# The adiabatic flux-jump criterion

Magnetic flux enters a type-II superconductor as vortices. Defects pin the vortices until the current density reaches a critical value $J_c$; beyond that value the vortices move and dissipate energy. Let $J_c$ fall with rising temperature. A small temperature rise then weakens the screening current, more flux enters, the moving flux releases heat, and the temperature rises further. A **flux jump** is the runaway of this loop. The loop is called **adiabatic** when no heat is carried away while it runs.

The threshold is derived below in two ways. Route 1 adds up the heat released in successive rounds of the loop and asks whether the sum is finite. Route 2 solves the time-dependent field equations and asks whether any mode grows.

## The slab and its critical state

### Geometry and field equations

Take an infinite slab of thickness $2a$ in a uniform applied flux density $B_a$ parallel to its faces. Disturbances are taken to be symmetric about the mid-plane, so it is enough to treat one half. The coordinate $x$ runs outward, normal to the face. The flux density $B$ points along $y$, and the current density $J$ and electric field $E$ point along $z$. All three are averages over many vortices.

We use SI units, set $B=\mu_0H$ and drop the displacement current. Ampère's and Faraday's laws then read

$$\frac{\partial B}{\partial x}=\mu_0J,\qquad \frac{\partial E}{\partial x}=\frac{\partial B}{\partial t}.\tag{1}$$

### The state whose stability is tested

The slab is cooled in zero field. The field is then raised to $B_a$ while the slab is held at a uniform temperature $T_0$. We describe the result by Bean's critical-state model: wherever flux has entered, $J=J_c$, and $J_c$ does not depend on $B$. The symbol $J_c$ without an argument means the value at $T_0$.

Put $x=0$ at the inner edge of the current-carrying layer and $x=\ell$ at the surface. Ampère's law gives a linear profile,

$$B_0(x)=B_a-\mu_0J_c(\ell-x).\tag{2}$$

At low field the layer ends at a flux front, where $B_0$ reaches zero, and the core of the slab is free of flux. The front reaches the mid-plane at the full-penetration field $B_p=\mu_0J_ca$. Hence

$$\ell=\begin{cases}B_a/(\mu_0J_c), & B_a\le B_p,\\ a, & B_a\ge B_p.\end{cases}\tag{3}$$

### The disturbance

Now hold $B_a$ fixed, raise the temperature by a small amount $\theta(x,t)$, and work to first order in $\theta$. The boundary conditions are

$$B(\ell,t)=B_a,\qquad E(0,t)=0.\tag{4}$$

In a fully penetrated slab the second condition follows from symmetry, because $E$ changes sign at the mid-plane. In a partly penetrated slab $E$ vanishes in the flux-free core, but the front can move. A field change $\delta B$ at the front shifts it by $\delta B/(\mu_0J_c)$. The flux that passes the old front, per unit length along $z$, is the area of a small triangle, $\delta B^2/(2\mu_0J_c)$. This is of second order, so $E(0,t)=0$ holds at first order here too.

The temperature dependence of the critical current enters through one scale, $T^*$:

$$J_c(T_0+\theta)=J_c\left(1-\frac{\theta}{T^*}\right),\qquad T^*=\frac{J_c}{|dJ_c/dT|}.\tag{5}$$

Let $C$ be the heat capacity per unit volume at $T_0$. The power dissipated per unit volume is $JE$. The undisturbed state has $E=0$, so to first order this power is $J_cE$. If each volume element keeps the heat it receives,

$$C\,\frac{\partial\theta}{\partial t}=J_cE.\tag{6}$$

We call Eq. (6) **local heating**. In the alternative called **uniform heating**, the same total heat is spread at once over the layer $0<x<\ell$, and none leaves the layer. For both cases we define a reduced coordinate and a dimensionless stability parameter:

$$\xi=\frac{x}{\ell},\qquad \beta=\frac{\mu_0J_c^2\ell^2}{CT^*}.\tag{7}$$

An overbar denotes the average over $0<\xi<1$.

## Route 1: summing the heat round by round

In this route the current density equals the local critical value at every stage. Time drops out, and the calculation compares one critical state with the next.

### One round of the loop

Suppose the temperature has risen by a profile $\theta(\xi)\ge0$. By Eq. (5) the current density changes by $-J_c\theta/T^*$. Integrate Ampère's law inward from the surface, where the field is fixed:

$$\delta B(\xi)=\frac{\mu_0J_c\ell}{T^*}\int_\xi^1\theta(\eta)\,d\eta.\tag{8}$$

The field at a point thus rises by the amount of screening lost between that point and the surface. Next integrate Faraday's law over time, and over position from the inner edge, where $E=0$:

$$\Phi(\xi)\equiv\int E\,dt=\ell\int_0^\xi\delta B(\xi')\,d\xi'.\tag{9}$$

The quantity $\Phi$ is the flux, per unit length along $z$, that has crossed the plane $\xi$. It is non-negative, so the flux moves inward, as the choice $J=+J_c$ requires.

By Eq. (6) the heat released per unit volume is $J_c\Phi$, and it produces a further temperature rise $J_c\Phi/C$. Inserting Eq. (8) in Eq. (9) gives

$$\frac{J_c\Phi}{C}=\beta\,\mathcal K\theta,\qquad (\mathcal K\theta)(\xi)=\int_0^\xi d\xi'\int_{\xi'}^1\theta(\eta)\,d\eta=\int_0^1\min(\xi,\eta)\,\theta(\eta)\,d\eta.\tag{10}$$

The last form follows by exchanging the order of integration: for given $\eta$, the variable $\xi'$ runs from zero to the smaller of $\xi$ and $\eta$. One round of the loop therefore turns a temperature profile $\theta$ into an additional profile $\beta\mathcal K\theta$.

### The uniform-heating estimate

Start with a uniform rise $\theta_0$. Since $\mathcal K1=\xi-\xi^2/2$, whose average is $1/3$, the first round adds a mean temperature rise $\beta\theta_0/3$.

An energy balance confirms the factor. By Poynting's theorem the energy entering through unit area of the surface is $(B_a/\mu_0)\int\delta B\,dx$. The stored magnetic energy rises by $\int B_0\,\delta B\,dx/\mu_0$. With $\delta B=\mu_0J_c\theta_0(\ell-x)/T^*$, the difference is

$$\int_0^\ell\frac{B_a-B_0}{\mu_0}\,\delta B\,dx=\frac{\mu_0J_c^2\ell^3}{T^*}\,\frac{\theta_0}{3}=C\ell\,\frac{\beta\theta_0}{3}.$$

Under uniform heating this heat is spread evenly before the next round begins. Every round then multiplies the preceding one by $\beta/3$, and the total is a geometric series:

$$\theta=\theta_0\left[1+\frac\beta3+\left(\frac\beta3\right)^2+\dots\right]=\frac{\theta_0}{1-\beta/3}.\tag{11}$$

The layer responds as if its heat capacity were $C(1-\beta/3)$. The series converges for $\beta<3$ and diverges otherwise. For a fully penetrated slab the uniform-heating criterion for stability is therefore

$$\frac{\mu_0J_c^2a^2}{CT^*}<3.$$

### Leaving the heat where it is released

Under local heating each round acts on the actual profile left by the one before. The total rise is

$$\theta(\xi)=\theta_0\sum_{n=0}^\infty\beta^np_n(\xi),\qquad p_0=1,\qquad p_{n+1}=\mathcal Kp_n.\tag{12}$$

Each $p_n$ is a polynomial, and it is non-negative because the kernel $\min(\xi,\eta)$ is. The first three rounds give:

| $n$ | $p_n(\xi)$ | $\bar p_n$ | $\bar p_{n-1}/\bar p_n$ |
|---|---|---|---|
| 1 | $\xi-\xi^2/2$ | $1/3$ | 3.000 |
| 2 | $\xi/3-\xi^3/6+\xi^4/24$ | $2/15$ | 2.500 |
| 3 | $2\xi/15-\xi^3/18+\xi^5/120-\xi^6/720$ | $17/315$ | 2.471 |

The last column is the value of $\beta$ at which round $n$ releases as much heat as round $n-1$. Its first entry is the uniform-heating threshold, and the next entries are lower.

The reason is visible in the kernel. Heat placed at $\eta$ contributes to the mean of the next round with the weight $\int_0^1\min(\xi,\eta)\,d\xi=p_1(\eta)$, which is largest at the surface. The first round also deposits its heat with the profile $p_1$. Local heating thus puts most heat where it has most effect: $\bar p_2=\overline{p_1^2}=2/15$, whereas uniform heating gives $(\bar p_1)^2=1/9$.

### Summing all rounds

Write the sum in Eq. (12) as $\theta=\theta_0F$. The recursion says that $F=1+\beta\mathcal KF$. This equation is solved by

$$F(\xi)=\frac{\cos[\sqrt\beta\,(1-\xi)]}{\cos\sqrt\beta}.\tag{13}$$

To verify it, carry out the two integrations of Eq. (10). The inner one gives $\sin[\sqrt\beta(1-\xi')]/(\sqrt\beta\cos\sqrt\beta)$. The outer one then gives $(F-1)/\beta$, as required.

The cosine is even, so $F$ is an analytic function of $\beta$ apart from poles at the zeros of $\cos\sqrt\beta$. Its Taylor coefficients in $\beta$ obey the recursion of Eq. (12), so they are the $p_n$. The Taylor series converges up to the nearest pole, which lies at $\sqrt\beta=\pi/2$. Averaging Eq. (13) gives the **thermal gain**, the final mean temperature rise divided by the initial one:

$$g=\frac{\bar\theta}{\theta_0}=\frac{\tan\sqrt\beta}{\sqrt\beta}=1+\frac{\beta}{3}+\frac{2\beta^2}{15}+\frac{17\beta^3}{315}+\dots\tag{14}$$

The gain grows without bound as $\beta$ approaches $\pi^2/4$ from below. No term of the series decreases when $\beta$ increases, so the series also diverges for every $\beta\ge\pi^2/4$. The released heat is finite when

$$\boxed{\;\beta=\frac{\mu_0J_c^2\ell^2}{CT^*}<\frac{\pi^2}{4}\;}\tag{15}$$

The threshold is $\pi^2/4$ = 2.467. The third round in the table already lies within 0.13 percent of it.

The two heating models agree at small $\beta$, where the first round dominates, but local heating then runs ahead and diverges at $\beta=\pi^2/4$, while uniform heating stays finite up to $\beta=3$. The figure shows this through the inverse gain $1/g=\theta_0/\bar\theta$ from Eqs. (14) and (11), plotted against $\beta$. Each curve reaches zero at its threshold and is drawn as zero beyond it, where the series diverges.

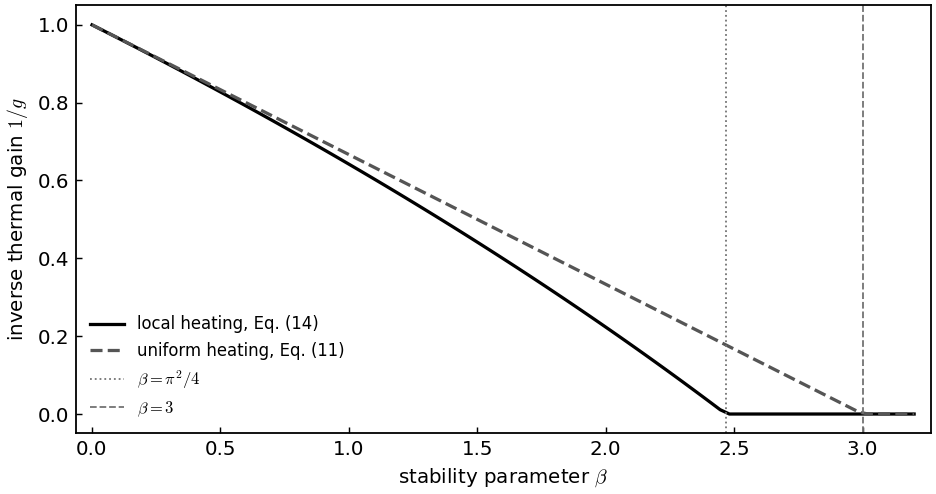

## Route 2: growth rates of the normal modes

This route follows the disturbance in time. It starts again from Eqs. (1) to (7) and uses no result of Route 1.

### An equation for the electric field

To describe motion we need a relation between $E$ and $J$. Take $E=0$ for $|J|\le J_c(T)$, and

$$E=\rho_f\,[J-J_c(T)]\qquad\text{for }J\ge J_c(T).\tag{16}$$

The constant $\rho_f>0$ is the flux-flow resistivity, the slope of the resistive branch. Solving for $J$ and using Eq. (5) gives

$$J=J_c-\frac{J_c}{T^*}\,\theta+\frac{E}{\rho_f}.$$

Differentiate with respect to time and eliminate $\partial\theta/\partial t$ with Eq. (6):

$$\frac{\partial J}{\partial t}=-\frac{J_c^2}{CT^*}\,E+\frac1{\rho_f}\frac{\partial E}{\partial t}.$$

The two laws in Eq. (1) combine to $\partial^2E/\partial x^2=\mu_0\,\partial J/\partial t$. Substitution leaves a single equation,

$$\frac{\mu_0}{\rho_f}\frac{\partial E}{\partial t}=\frac{\partial^2E}{\partial x^2}+\frac{\beta}{\ell^2}\,E.\tag{17}$$

The first term on the right is magnetic diffusion, which spreads and damps the electric field. The second is the thermal feedback, which amplifies it. The boundary conditions follow from Eq. (4). At the inner edge $E=0$. At the surface $B$ is fixed, so Faraday's law gives $\partial E/\partial x=0$.

Equation (17) presumes the resistive branch, $E\ge0$, and we must check that the solution stays on it. Define the magnetic diffusion time $t_m=\mu_0\ell^2/\rho_f$. The substitution $E=e^{\beta t/t_m}u$ turns Eq. (17) into the plain diffusion equation for $u$. By the maximum principle, a field that starts non-negative then remains non-negative.

### The modes and their rates

The functions $\sin k_n\xi$ vanish at the inner edge. They have zero slope at the surface when $\cos k_n=0$. With these wavenumbers they form a complete orthogonal set on the layer, so the general solution is

$$E=\sum_{n=0}^\infty E_n\,e^{\lambda_nt}\sin k_n\xi,\qquad k_n=\left(n+\tfrac12\right)\pi.\tag{18}$$

Inserting one term in Eq. (17) gives its growth rate,

$$\lambda_n=\frac{\beta-k_n^2}{t_m}.\tag{19}$$

The largest rate belongs to $n=0$, a quarter of a sine wave across the layer, for which $k_0^2=\pi^2/4$. This mode is positive throughout the layer, so every nonzero disturbance with $E\ge0$ has $E_0>0$. Three cases follow.

- For $\beta<\pi^2/4$ every mode decays, and the temperature settles at a finite value.
- For $\beta=\pi^2/4$ the lowest mode persists, and by Eq. (6) the temperature rises linearly in time.
- For $\beta>\pi^2/4$ the lowest mode grows exponentially. Its temperature profile is proportional to $\sin(\pi\xi/2)$, so the surface heats fastest.

The state is stable for $\beta<\pi^2/4$, which is Eq. (15). The resistivity sets the time scale $t_m$ and drops out of the threshold.

### A resistivity that varies across the layer

The threshold survives if $\rho_f$ is a bounded function of $x$ with a positive minimum $\rho_{\min}$. Equation (17) keeps its form, and the maximum principle again keeps $E\ge0$. Define a weighted measure of the disturbance,

$$M(t)=\int_0^\ell\frac{\mu_0E}{\rho_f}\,\sin\frac{\pi x}{2\ell}\,dx.$$

Multiply Eq. (17) by the sine and integrate twice by parts. The boundary terms vanish at both ends, leaving

$$\frac{dM}{dt}=\frac{\beta-\pi^2/4}{\ell^2}\int_0^\ell E\,\sin\frac{\pi x}{2\ell}\,dx.$$

The integral on the right is at least $\rho_{\min}M/\mu_0$. Thus $M$ decays at least exponentially below $\beta=\pi^2/4$ and grows at least exponentially above it, whatever the profile of $\rho_f$.

### Uniform heating in the mode picture

Return to constant $\rho_f$. Under uniform heating, $\bar E$ replaces $E$ in Eq. (6), and hence in the last term of Eq. (17). A mode proportional to $e^{st/t_m}$ then obeys $sE=d^2E/d\xi^2+\beta\bar E$. The operator on the right is symmetric, so $s$ is real.

Expand the mode as $\sum_nc_n\sin k_n\xi$, and use the Fourier series $1=\sum_n(2/k_n)\sin k_n\xi$. Comparing coefficients gives $(s+k_n^2)\,c_n=2\beta\bar E/k_n$. The average of $\sin k_n\xi$ is $1/k_n$, so $\bar E=\sum_nc_n/k_n$, and a growing mode must satisfy

$$\frac1\beta=\sum_{n=0}^\infty\frac{2}{k_n^2\,(k_n^2+s)}.\tag{20}$$

At $s=0$ the right side is $\sum_n2/k_n^4=1/3$, and it falls steadily to zero as $s$ increases. A solution with $s>0$ therefore exists for $\beta>3$ and for no smaller $\beta$. This recovers the uniform-heating threshold of Eq. (11).

### The two routes give the same gain

Consider local heating again, below threshold, and apply a sudden uniform rise $\theta_0$. The flux cannot move instantly, so $J$ is at first unchanged. Equation (16) then gives a uniform initial field $\rho_fJ_c\theta_0/T^*$, whose mode amplitudes are $E_n=(2/k_n)\rho_fJ_c\theta_0/T^*$.

Over all time, each exponential in Eq. (18) integrates to $t_m/(k_n^2-\beta)$. Using Eq. (6) and averaging over the layer gives

$$g=1+\sum_{n=0}^\infty\frac{2\beta}{k_n^2\,(k_n^2-\beta)}=\sum_{n=0}^\infty\frac{2}{k_n^2-\beta}=\frac{\tan\sqrt\beta}{\sqrt\beta}.$$

The second step uses $\sum_n2/k_n^2=1$, and the third is the partial-fraction expansion of the tangent. The result is Eq. (14). The routes thus agree on the heat released at every $\beta$ below the threshold, as well as on the threshold itself.

## The field of the first jump

Insert the layer thickness of Eq. (3) in the definition of $\beta$:

$$\beta=\frac{[\min(B_a,B_p)]^2}{\mu_0CT^*}.\tag{21}$$

As the applied field rises, $\beta$ grows as $B_a^2$ until the slab is fully penetrated, and then stays constant. If it reaches $\pi^2/4$ on the way, it does so at the first jump field

$$\boxed{\;B_{fj}=\frac\pi2\sqrt{\mu_0CT^*}\;}\qquad\text{provided }B_{fj}\le B_p.\tag{22}$$

At fixed $T^*$ this field is independent of the magnitude of $J_c$ and of the slab thickness. Doubling $J_c$ at all temperatures halves the penetrated layer and leaves the product $J_c\ell=B_a/\mu_0$ unchanged. In terms of energy densities, the jump sets in when $B_a^2/(2\mu_0)$ reaches $(\pi^2/8)\,CT^*$.

If $B_p<B_{fj}$, the parameter $\beta$ stops growing before it reaches the threshold, and the state is stable at every applied field. This is a condition on the half-thickness:

$$a<a_c=\frac{B_{fj}}{\mu_0J_c}=\frac{\pi}{2J_c}\sqrt{\frac{CT^*}{\mu_0}}.\tag{23}$$

At fixed $T^*$, the magnitude of $J_c$ therefore enters $a_c$ but not $B_{fj}$, whereas the product $CT^*$ enters both.

Uniform heating gives $\sqrt{3\mu_0CT^*}$ in place of Eq. (22), which is higher by 10.3 percent. For a partly penetrated slab, $\sqrt\beta=(\pi/2)B_a/B_{fj}$, and the gains of Eqs. (14) and (11) compare as follows:

| $B_a/B_{fj}$ | $\beta$ | Gain, local heating | Gain, uniform heating |
|---|---|---|---|
| 0.5 | 0.617 | 1.27 | 1.26 |
| 0.8 | 1.58 | 2.45 | 2.11 |
| 0.95 | 2.23 | 8.51 | 3.88 |
| 1 | 2.47 | diverges | 5.63 |

## Worked example: a model of bulk MgB₂ at low temperature

### Heat capacity

We take $C$ to be the lattice heat capacity of an isotropic elastic solid with three acoustic branches of linear dispersion. This is the Debye $T^3$ law,

$$C=\frac{2\pi^2}{15}\,k_B\left(\frac{k_BT_0}{\hbar}\right)^3\left(\frac1{v_l^3}+\frac2{v_t^3}\right),\tag{24}$$

where $v_l$ and $v_t$ are the longitudinal and transverse sound speeds.

The compiled lattice constants of MgB₂ at 300 K are $a_0$ = 3.0834 Å and $c_0$ = 3.5213 Å (Loa 2002). The compiled room-temperature bulk modulus is $K$ = 151 GPa (Vogt 2001, with its pressure derivative fixed at 4). The model uses these values unchanged at low temperature.

The hexagonal AlB₂-type cell has volume $(\sqrt3/2)a_0^2c_0$ and holds one formula unit. With atomic masses of 24.305 amu for Mg and 10.81 amu for B, the mass density is $\rho_m$ = 2630 kg/m³.

An assumed Poisson ratio $\nu$ = 0.2 gives the shear modulus $G=\frac{3(1-2\nu)}{2(1+\nu)}\,K$ = 113 GPa. The sound speeds are then $v_t=\sqrt{G/\rho_m}$ = 6.56 km/s and $v_l=\sqrt{(K+4G/3)/\rho_m}$ = 10.7 km/s. Equation (24) becomes $C=A\,T_0^3$ with $A$ = 0.322 J/(m³ K⁴).

### Critical current and jump field

Take a linear law $J_c(T)=J_0(1-T/T_c)$, with assumed values $J_0$ = 1000 A/mm² and $T_c$ = 40 K. Equation (5) gives $T^*=T_c-T_0$, so that

$$B_{fj}=\frac\pi2\sqrt{\mu_0A\,T_0^3\,(T_c-T_0)}.$$

The following results rest on the assumed parameters and belong to the model.

| $T_0$ (K) | $C$ (J/(m³ K)) | $T^*$ (K) | $B_{fj}$ (mT) | $a_c$ (µm) |
|---|---|---|---|---|
| 3 | 8.69 | 37 | 31.6 | 27.2 |
| 5 | 40.2 | 35 | 66.1 | 60.1 |
| 7 | 110 | 33 | 106 | 103 |
| 9 | 235 | 31 | 150 | 154 |

Over this range, cooling lowers the jump field, because the fall of $C$ outweighs the rise of $T^*$. Any added contribution to $C$, such as an electronic one, raises both $B_{fj}$ and $a_c$ in proportion to $\sqrt C$.

A slab of half-thickness $a$ = 1 mm exceeds $a_c$ at all four temperatures, so Eq. (22) applies to it. At 5 K its full-penetration field is 1100 mT. The instability sets in at 66.1 mT, when the flux front has covered 6.0 percent of the distance to the mid-plane.

Route 2 also supplies the speed of the runaway. Suppose the same slab has been brought at 5 K to 1.2 times $B_{fj}$, and take an assumed flux-flow resistivity of 1.0 × 10⁻⁸ Ω m. The penetrated layer is 72.1 µm thick, $\beta$ = 3.55, and $t_m$ = 653 ns. By Eq. (19) the lowest mode grows by a factor $e$ in 602 ns.

## What each route assumes

### Premises shared by both

1. **Geometry.** The sample is an infinite slab in a parallel field, and the disturbance depends on $x$ and $t$ alone, symmetrically about the mid-plane.
2. **Electrodynamics.** The fields are averages over many vortices, $B=\mu_0H$, there is no displacement current, and the field just inside the surface equals $B_a$.
3. **Initial state.** The slab was cooled in zero field and magnetised at a uniform temperature $T_0$. The whole penetrated layer carries $J_c$, which is independent of position and of $B$ and falls with temperature.
4. **Fixed applied field.** $B_a$ does not change during the disturbance.
5. **No cooling.** No heat leaves the layer. Local heating gives the threshold $\beta=\pi^2/4$, and uniform heating gives $\beta=3$.
6. **Small disturbance.** The equations are of first order in $\theta$, with $C$ and $T^*$ taken at $T_0$. The criterion therefore marks the onset of the runaway.

### Premises of Route 1

Route 1 assumes that the current density equals $J_c(T)$ at every stage, so that the slab passes through a sequence of critical states. It needs no relation between $E$ and $J$ beyond this, because the heat $J_c\Phi$ depends on how much flux has crossed a plane and not on how fast. The rounds are terms of a series and have no duration. Stability means that a uniform initial temperature rise releases a finite amount of heat.

### Premises of Route 2

Route 2 lets the current density exceed $J_c(T)$ and assumes the linear resistive branch of Eq. (16), with the disturbance starting on that branch. The rates in Eq. (19) assume a constant $\rho_f$. The threshold $\pi^2/4$ holds for any bounded profile $\rho_f(x)$ with a positive minimum. Stability means that every mode decays in time.

| | Route 1 | Route 2 |
|---|---|---|
| Current density | $J=J_c(T)$ | $J=J_c(T)+E/\rho_f$ |
| Method | Series of heating rounds | Normal modes in time |
| Sign of instability | The series diverges | A growth rate reaches zero |
| Threshold, uniform heating | $\beta=3$ | $\beta=3$ |
| Threshold, local heating | $\beta=\pi^2/4$ | $\beta=\pi^2/4$ |
| Further result | Final temperature profile below threshold | Rate and shape of the growing mode |

The one material parameter that Route 2 adds, $\rho_f$, cancels from both the gain and the threshold. Under the shared premises with local heating, both routes therefore give the first jump field $B_{fj}=(\pi/2)\sqrt{\mu_0CT^*}$ for any slab with $a\ge a_c$.